**Wrong attempt: the student's first answer below is false.**

**Student:** My silicon-on-insulator gate has two lateral diodes, D1 wired in metal 1 and D2 wired to the gate through metal 2. While metal 1 is etched, its antenna collects a positive current density $J$. At the limit $V_{\max}$,

$$J A_{\rm ant}=J_m A_g+J_d(A_1+A_2),\qquad J_m=J_{\rm ox}(V_{\max}).$$

So D1 needs $A_1=A_{\min}-A_2$, with $A_{\min}=(JA_{\rm ant}-J_mA_g)/J_d$.

**Lecturer:** Put numbers in. This is a model with assumed values:

| Quantity | Assumed value |
|---|---|
| $J$ | 10⁻⁴ A/cm² |
| antenna area $A_{\rm ant}$ | 100 µm² |
| gate area $A_g$ | 0.5 µm² |
| $V_{\max}$ | 5 V |
| $J_m$ | 4 × 10⁻³ A/cm² |
| diode thermal leakage | 10⁻⁴ A/cm² |
| diode photocurrent | 3.9 × 10⁻³ A/cm² |
| film thickness | 100 nm |
| D2 junction width | 15 µm |

$J_d$ is the sum of leakage and photocurrent. Junction area is film thickness times junction width.

**Student:** Then D1 needs 0.500 µm².

**Lecturer:** Here is the symptom. At $V_{\max}$ the antenna brings in 1.00 × 10⁻¹⁰ A, but the gate oxide and D1 carry away 4.00 × 10⁻¹¹ A. The gate is still charging.

**Student:** D2 is already in the silicon, under the same plasma light. Why ignore its photocurrent?

**Lecturer:** Because metal 2 doesn't exist yet. D2 has an open circuit to the gate, so it removes no gate charge. The faulty line is your current balance: it contains $J_dA_2$.

**Student:** Then derive the rule properly.

**Lecturer:** Measure $V$ from a return node that joins the channel and D1's anode during the etch. D1's cathode is on the gate, so positive $V$ reverse-biases it. Take the buried oxide as blocking and $J$ as independent of $V$. With gate-node capacitance $C$,

$$C\frac{dV}{dt}=JA_{\rm ant}-J_{\rm ox}(V)A_g-J_d(V)A_d,$$

where $A_d$ counts diodes connected at this step. Let both leakage densities be non-decreasing in $V$, and start at $V=0$. For an etch long enough to reach steady state, $V$ stays at or below $V_{\max}$ if the right side is not positive there. If it is positive there, it is positive at every lower $V$ too, and the gate passes the limit. Hence

$$A_d\ge\max\left[0,\frac{JA_{\rm ant}-J_mA_g}{J_d(V_{\max})}\right].$$

Here $A_d=A_1$, so D1 needs 2 µm², a width of 20 µm. Equivalently,

$$A_{\rm ant}\le\frac{J_mA_g+J_dA_d}{J},$$

which is linear in $A_d$ with slope $J_d/J$ at fixed $V_{\max}$.

**Student:** Metal 2 connects D2 later. Doesn't that rescue my design?

**Lecturer:** Not for this etch: the limit has already been passed. To size the error, assume $J_d$ constant and avalanche absent above $V_{\max}$, with

$$J_{\rm ox}=J_m e^{(V-V_{\max})/V_0}$$

there and an assumed $V_0=$ 0.2 V. Your D1 lacks area $A_2$, so the oxide must carry the extra current $J_dA_2$:

$$V-V_{\max}=V_0\ln\left(1+\frac{J_dA_2}{J_mA_g}\right).$$

The overshoot is 0.277 V, and the gate settles at 5.28 V. The oxide current is 4 times its value at the limit. Your diode is 1.50 µm² too small; the required area is 4 times yours.

The overshoot comes from setting $dV/dt=0$ above $V_{\max}$, where the current removed by the oxide and D1 must equal the antenna current. Both are plotted against $V$ for your D1 area of 0.500 µm² and the required 2 µm², with $V_0=$ 0.2 V and the table's current densities, antenna area and gate area held fixed. With the required area the currents balance at $V_{\max}$; with yours, removal starts too low and catches up only at 5.28 V.

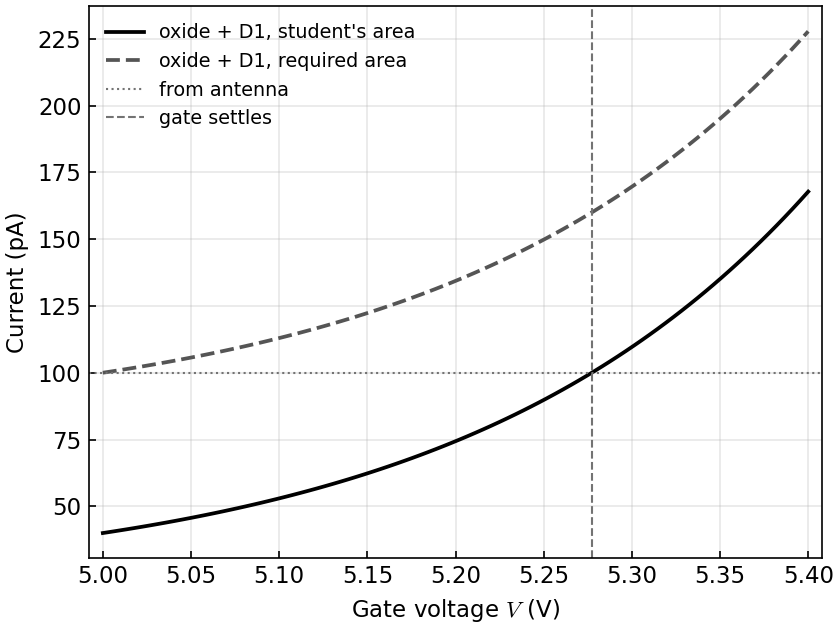

